Dear colleague,

A two-level transition driven by a coupling $\hbar\Omega\cos\omega t$ depends on one frequency scale and two ratios. I derive below what happens when each ratio is small or large, and then convert the crossovers into intensities and internuclear distances for the $1s\sigma_g$–$2p\sigma_u$ pair of H₂⁺.

## The model and its two ratios

Hold the nuclei at a distance $R$ and apply a classical field $F\cos\omega t$ along the axis, in the dipole approximation. The model consists of the two states $g$ and $u$, with no other level, no continuum and no damping. Parity removes the diagonal dipole elements, so

$$H=\tfrac12\hbar\omega_0\,\sigma_z+\hbar\Omega\cos(\omega t)\,\sigma_x,\qquad \hbar\Omega=dF,$$

where $\sigma_z=|u\rangle\langle u|-|g\rangle\langle g|$, $\sigma_x=|u\rangle\langle g|+|g\rangle\langle u|$, and $d$ is the transition dipole. Your cycle-averaged intensity is $I=\tfrac12\varepsilon_0cF^2$.

Measuring time in units of $1/\omega_0$ shows that every frequency of the model is $\omega_0$ times a function of

$$x=\frac{\Omega}{\omega_0}=\sqrt{\frac{I}{I_*}},\qquad y=\frac{\omega}{\omega_0},\qquad\text{with}\quad I_*=\frac{\varepsilon_0c}{2}\left(\frac{\hbar\omega_0}{d}\right)^2 .$$

The molecule therefore enters through $\omega_0$ and $I_*$. I shall also use the combinations $z=2\Omega/\omega$ and $\eta=2\Omega\omega/\omega_0^2=y^2z$.

## Shirley's matrix

Floquet's theorem gives solutions $e^{-iqt}\sum_{a,m}c_{am}e^{im\omega t}|a\rangle$, with $a=g,u$ and integer $m$. Equating Fourier coefficients makes the quasienergy $\hbar q$ an eigenvalue of the time-independent infinite matrix

$$\frac{(H_F)_{am,a'm'}}{\hbar}=\left[\frac{\omega_0}{2}(\sigma_z)_{aa'}+m\omega\,\delta_{aa'}\right]\delta_{mm'}+\frac{\Omega}{2}(\sigma_x)_{aa'}\left(\delta_{m,m'+1}+\delta_{m,m'-1}\right).$$

Shifting all labels $m$ by one changes $q$ by $\omega$ and leaves the solution unchanged, so quasienergies are defined modulo $\hbar\omega$. Since $H$ is traceless, the two independent solutions have quasienergies $\pm\hbar q$, modulo $\hbar\omega$.

Each coupling changes both $a$ and $m$, so the matrix splits into two chains. The chain with $g$ on even sites and $u$ on odd sites reads

$$q\,c_m=D_mc_m+b\,(c_{m-1}+c_{m+1}),\qquad D_m=m\omega-(-1)^m\frac{\omega_0}{2},\qquad b=\frac{\Omega}{2}. \tag{1}$$

At zero field, $g$ on site $0$ is degenerate with $u$ on site $-N$ when $\omega_0=N\omega$. For even $N$ these states belong to different chains and do not couple. For odd $N=2n+1$ they form an avoided crossing.

To define a line centre, let $w(t)$ be $\langle\sigma_z\rangle$ in one Floquet solution; the orthogonal solution has $-w(t)$. Start in $g$ at time $t_0$. If $2q$ is not a multiple of $\omega$, the interference terms average to zero and the long-time mean of $\langle\sigma_z\rangle$ is $-w(t_0)\bar w$, the bar denoting a cycle average. Averaging over $t_0$ and using the Hellmann–Feynman relation $\bar w=2\,\partial q/\partial\omega_0$ gives the mean population of $u$:

$$\bar P=\frac12\left[1-4\left(\frac{\partial q}{\partial\omega_0}\right)^2\right]. \tag{2}$$

I call a resonance $\omega_N$ a frequency at which $\bar P=\tfrac12$, that is, $\partial q/\partial\omega_0=0$ at fixed $\omega$ and $\Omega$.

In a weak field an isolated avoided crossing with gap $G_N$ has $q=-N\omega/2\pm\tfrac12\sqrt{\Delta^2+G_N^2}$, where $\Delta=N(\omega_N-\omega)$ and $\partial\Delta/\partial\omega_0=1$ to leading order. Equation (2) becomes the Lorentzian $\bar P=\tfrac12G_N^2/(\Delta^2+G_N^2)$. Its full width at half maximum in your laser frequency is $\Gamma_N=2G_N/N$.

## Weak field: the Bloch–Siegert shift

Take $x\ll1$ and $y$ near 1, and put $\lambda=q+\omega/2$ and $\delta=\omega_0-\omega$. Eliminating from (1) all sites except $0$ and $-1$ gives

$$\left(\lambda+\frac\delta2+\Sigma_+\right)\left(\lambda-\frac\delta2-\Sigma_-\right)=b^2,\qquad \Sigma_\pm=\cfrac{b^2}{2\omega+\delta/2\mp\lambda-\cfrac{b^2}{2\omega-\delta/2\mp\lambda-\cdots}} .$$

Dropping $\Sigma_\pm$ is the rotating-wave approximation, with $\omega_1=\omega_0$ and $G_1=\Omega$. To go further, write $\Sigma_\pm=A\pm B$, so that

$$(\lambda+B)^2=b^2+(\delta/2+A)^2. \tag{3}$$

Near resonance $\lambda$ is of order $b$ and $\delta$ of order $b^2$, and expansion of the fraction gives

$$A\simeq\frac{b^2}{2\omega}+\frac{b^2(b^2+\lambda^2-\omega\delta)}{8\omega^3},\qquad B\simeq\frac{b^2\lambda}{4\omega^2},\qquad \frac{\partial B}{\partial\delta}\simeq-\frac{b^2\lambda}{8\omega^3}.$$

Differentiate (3) with respect to $\delta$ and impose $\partial\lambda/\partial\delta=0$. To leading order this yields $\delta/2+A=2\lambda\,\partial B/\partial\delta=-b^4/(4\omega^3)$. Inserting $\lambda^2\simeq b^2$ and $\delta\simeq-b^2/\omega$ in the second term of $A$, we obtain $\omega-\omega_0=b^2/\omega+5b^4/(4\omega^3)$. One iteration gives the line centre, and (3) gives the gap $2|\lambda|$:

$$\omega_1=\omega_0+\frac{\Omega^2}{4\omega_0}+\frac{\Omega^4}{64\,\omega_0^3}+O(x^6\omega_0),\qquad G_1=\Omega\left[1-\frac{x^2}{16}+O(x^4)\right]. \tag{4}$$

The term $\Omega^2/(4\omega_0)$ is the Bloch–Siegert shift. It comes from the counter-rotating sites $1$ and $-2$, which push $g$ down and $u$ up by $b^2/(2\omega)$ each. To leading order it is the fraction $x/8$ of the width $\Gamma_1=2\Omega$, so in a weak field you will find it well inside the line.

## Weak field: odd multiphoton lines

Now let $x\to0$ at fixed $n\ge1$. The two neighbours of site $0$ lower it by $b^2/(\omega_0+\omega)+b^2/(\omega_0-\omega)$, and site $-N$ rises by the same amount. The resonance condition is therefore

$$N\omega=\omega_0+\frac{\Omega^2\omega_0}{\omega_0^2-\omega^2},\qquad\text{so that}\qquad \omega_N\simeq\frac{\omega_0}{N}+\frac{N}{N^2-1}\,\frac{\Omega^2}{\omega_0}. \tag{5}$$

The shortest path between the two sites has $N$ steps and contributes the coupling $b^N/\prod_{k=1}^{2n}(D_0-D_{-k})$. At $\omega_0=N\omega$ the denominators are $k\omega$ for even $k$ and $-(N-k)\omega$ for odd $k$. Each set has a product of modulus $2^nn!\,\omega^n$. The gap is twice the modulus of the coupling:

$$G_N\simeq\frac{2b^N}{4^n(n!)^2\omega^{2n}}=\frac{N^{2n}}{16^n(n!)^2}\,\frac{\Omega^{2n+1}}{\omega_0^{2n}}. \tag{6}$$

Longer paths add pairs of steps, so the relative correction is of order $x^2$.

The width thus scales as $I^{N/2}$, while the shift scales as $I$. Their ratio grows as $x^{1-2n}$ when the field is reduced. For three photons the shift is $3x^2\omega_0/8$ and the width is $3x^3\omega_0/8$: the line is displaced by $1/x$ of its own widths. To stay within a half width of the centre, you must hold fractional changes of intensity below $\Gamma_N/[2(\omega_N-\omega_0/N)]$.

## Slow drive at any field strength

For $y\ll1$, use the instantaneous eigenstates. Their separation is $W=\sqrt{\omega_0^2+4\Omega^2\cos^2\omega t}$, and their mixing angle obeys $\tan\theta=2x\cos\omega t$. Rotating to this basis adds a transverse term of size $\hbar\dot\theta/2$, with $\dot\theta=-2\Omega\omega\omega_0\sin(\omega t)/W^2$.

The ratio $|\dot\theta|/W$ peaks at the zeros of the field, where it equals $\eta$. The adiabatic expansion therefore assumes both $y\ll1$ and $\eta\ll1$; the second condition is the stricter for $x>\tfrac12$.

A second rotation turns the separation into $\sqrt{W^2+\dot\theta^2}$ and leaves a transverse remainder of order $\omega^2$, which enters the quasienergy at order $\omega^4$. Away from the avoided crossings at $-2q=N\omega$, the cycle average gives

$$-2q\simeq\overline W+2\Omega^2\omega^2\omega_0^2\;\overline{\sin^2(\omega t)/W^5},\qquad \overline W=\frac{2\omega_0}{\pi}\sqrt{1+4x^2}\;E\!\left(\frac{4x^2}{1+4x^2}\right), \tag{7}$$

with $E(\mu)=\int_0^{\pi/2}\sqrt{1-\mu\sin^2\varphi}\,d\varphi$. The expansions of $E$ about $\mu=0$ and $\mu=1$ give

$$\overline W\simeq\omega_0\left(1+x^2-\tfrac34x^4\right)\quad(x\ll1),\qquad \overline W\simeq\frac{4\Omega}{\pi}\left[1+\frac{\ln 8x+\tfrac12}{8x^2}\right]\quad(x\gg1).$$

The level separation changes from a shift linear in intensity to a growth linear in field, and the leading forms $\omega_0$ and $4\Omega/\pi$ meet at $x=\pi/4$. For small $x$ the shift in (7) is $\Omega^2/\omega_0+\Omega^2\omega^2/\omega_0^3$, which reproduces the first two terms of the shift in (5) expanded in $y^2$.

## Fast drive and strong field

For $y\gg1$ at fixed $z$, treat $\omega_0$ as the perturbation. At $\omega_0=0$ the Bessel recurrence solves (1), with $q=k\omega$ and $c_m=J_{k-m}(z/2)$. By the addition theorem, the term in $\omega_0$ has the elements $-\tfrac12\omega_0(-1)^lJ_{k-l}(z)$ between these states.

The substitution $c_m\to(-1)^mc_{-m}$ shows that the level starting at $q=0$ is odd in $\omega_0$. First- and third-order perturbation theory then give

$$-2q=\omega_0\left[J_0(z)-\frac{C(z)}{y^2}+O(y^{-4})\right], \tag{8}$$

$$C(z)=\frac14\left[J_0\sum_{k\ne0}\frac{J_k^2}{k^2}-\sum_{k,l\ne0}(-1)^l\frac{J_kJ_lJ_{k-l}}{kl}\right],$$

where all Bessel functions have the argument $z$.

For $z\ll1$ we have $J_0\simeq1-z^2/4$ and $C\simeq z^2/4$, which reproduces the shift in (5) expanded in $1/y^2$. For $z\gg1$ we have $J_0\simeq\sqrt{2/(\pi z)}\cos(z-\pi/4)$, so the splitting oscillates within an envelope falling as $I^{-1/4}$. The couplings to nearby levels then have the envelope $\omega_0/\sqrt{2\pi z}$, whose ratio to the spacing $\omega$ is $(2\pi\eta)^{-1/2}$. In a strong field the crossover between slow and fast drive thus lies at $\eta\sim1$, from whichever side you approach it.

Applied to (8), the resonance condition reads $J_0(z)=3C(z)/y^2$. Expanding about a zero $j$ of $J_0$, where $J_0'=-J_1$, gives for $x\gg1$

$$\omega_{\rm res}\simeq\frac{2\Omega}{j}+\kappa\,\frac{\omega_0^2}{\Omega},\qquad \kappa=\frac{3C(j)}{2J_1(j)}. \tag{9}$$

The first zero is $j$ = 2.405, for which $\kappa$ = 0.436. The leading forms $\omega_0$ and $2\Omega/j$ meet at $x=j/2$ = 1.20.

The table shows $\omega_1/\omega_0$ passing from (4) to (9). Here and below, "matrix" means diagonalisation of (1) on the sites $-10\le m\le9$.

The coupling $x$ increases along the logarithmic horizontal axis of the plot, which compares the line centres (4) and (9), the latter for the first zero $j$ = 2.405, with the four matrix values. The two curves cross near $x$ = 1, a little below the marked value $j/2$, and there both lie about 1 percent above the matrix value. The matrix values follow (4) to the left of the crossing and (9) to the right, and each formula overestimates the line centre on the other's side.

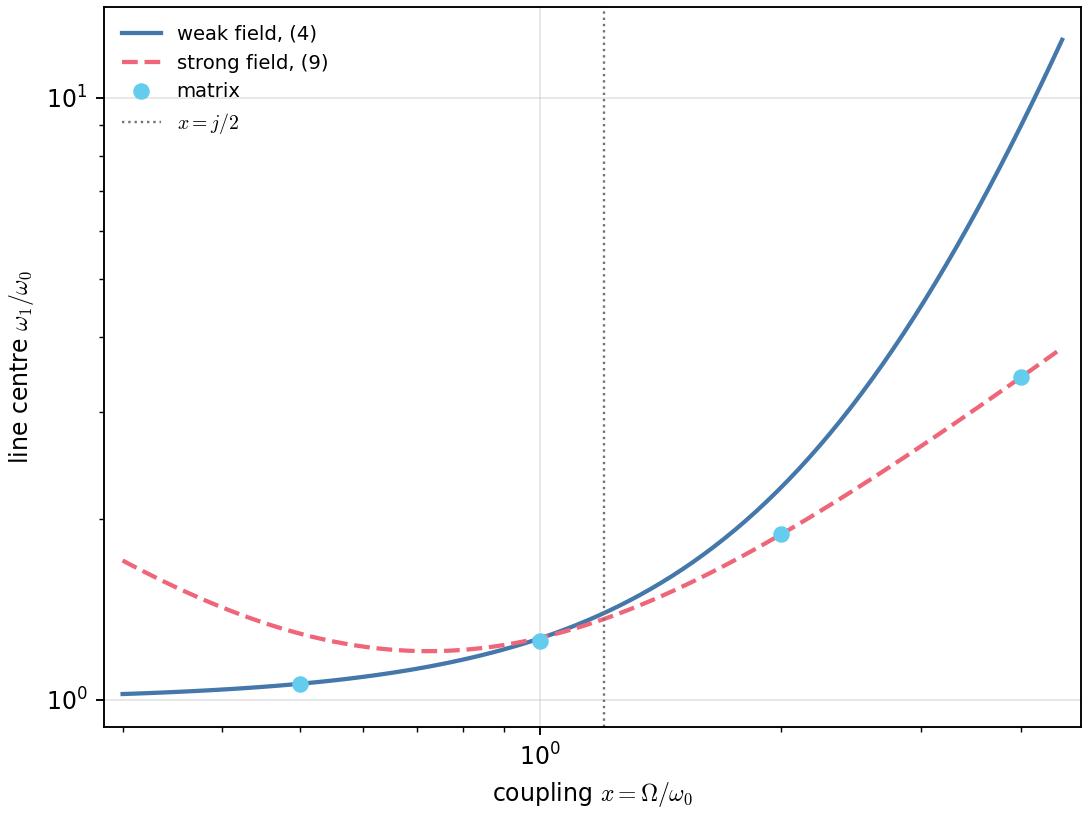

| $x$ | Weak field, (4) | Matrix | Strong field, (9) |
|---|---|---|---|
| 0.5 | 1.0635 | 1.0632 | 1.2884 |
| 1 | 1.2656 | 1.2527 | 1.2679 |
| 2 | 2.2500 | 1.8845 | 1.8815 |
| 4 | 9.0000 | 3.4364 | 3.4357 |

## Numbers for H₂⁺

As an assumed model, I take $g$ and $u$ to be the normalised sum and difference of hydrogen $1s$ orbitals $\phi_1,\phi_2$ on the two protons. All numbers below belong to this model. Let $a_0$ be the Bohr radius, $E_h$ the hartree, $e_0$ the elementary charge, $\rho=R/a_0$, and $r_2$ the distance of the electron from the second proton. The required integrals are

$$S=\langle\phi_1|\phi_2\rangle=e^{-\rho}\left(1+\rho+\frac{\rho^2}{3}\right),$$

$$U=\langle\phi_1|\frac{a_0}{r_2}|\phi_1\rangle=\frac1\rho-e^{-2\rho}\left(1+\frac1\rho\right),\qquad X=\langle\phi_1|\frac{a_0}{r_2}|\phi_2\rangle=e^{-\rho}(1+\rho).$$

Apart from a common constant, the energies are $-E_h(U\pm X)/(1\pm S)$, with the upper sign for $g$. The orbitals are centred at $\pm R/2$, so

$$\hbar\omega_0=2E_h\,\frac{X-SU}{1-S^2},\qquad d=\frac{e_0R}{2\sqrt{1-S^2}}.$$

At large $\rho$ these become $\hbar\omega_0\simeq\tfrac43E_h\,\rho\,e^{-\rho}\left[1-3/(2\rho^2)\right]$ and $d\simeq e_0R/2$. Hence $I_*$ falls as $e^{-2\rho}$, and stretching the molecule in a fixed laser field raises $x$, $y$ and $\eta$ together. For a wavelength of 800 nm and an intensity of 10¹³ W/cm²:

| $R/a_0$ | $\hbar\omega_0$ (eV) | $d/(e_0a_0)$ | $I_*$ (W/cm²) | $x$ | $y$ | $\eta$ |
|---|---|---|---|---|---|---|
| 2 | 10.7 | 1.23 | 3.55 × 10¹⁵ | 0.0530 | 0.145 | 0.0154 |
| 4 | 2.50 | 2.04 | 7.16 × 10¹³ | 0.374 | 0.619 | 0.463 |
| 6 | 0.518 | 3.00 | 1.41 × 10¹² | 2.66 | 2.99 | 15.9 |
| 8 | 0.0951 | 4.00 | 2.68 × 10¹⁰ | 19.3 | 16.3 | 630 |

The crossovers $\eta=1$, $y=1$ and $x=1$ lie at $R/a_0$ = 4.44, 4.63 and 5.01, all within one Bohr radius of each other.

The first row is adiabatic, and (7) raises the level separation by 30.6 meV. The last row is in the fast regime, with $z$ = 2.37 close to the first zero of $J_0$. There (8) reduces the splitting from 95.1 meV to 1.62 meV.

For the weak-field lines, take $R/a_0$ = 6 and lower the intensity to 10¹⁰ W/cm², so that $x$ = 0.0842. The next table uses the leading terms of (4), (5) and (6). Its last column is the smallest separation of the two matrix eigenvalues as $\omega$ is scanned. All energies are in meV.

| $N$ | $\hbar\omega_0/N$ | Shift | $\hbar\Gamma_N$ | $\hbar G_N$ | $\hbar G_N$, matrix |
|---|---|---|---|---|---|
| 1 | 518 | 0.918 | 87.2 | 43.6 | 43.6 |
| 3 | 173 | 1.38 | 0.116 | 0.174 | 0.172 |
| 5 | 104 | 0.765 | 5.35 × 10⁻⁴ | 0.00134 | 0.00130 |

The three shifts agree within a factor of two, whereas the widths span more than four orders of magnitude. To stay within a half width of the centre, you would have to hold the intensity to 4.2 percent on the three-photon line and to 0.035 percent on the five-photon line.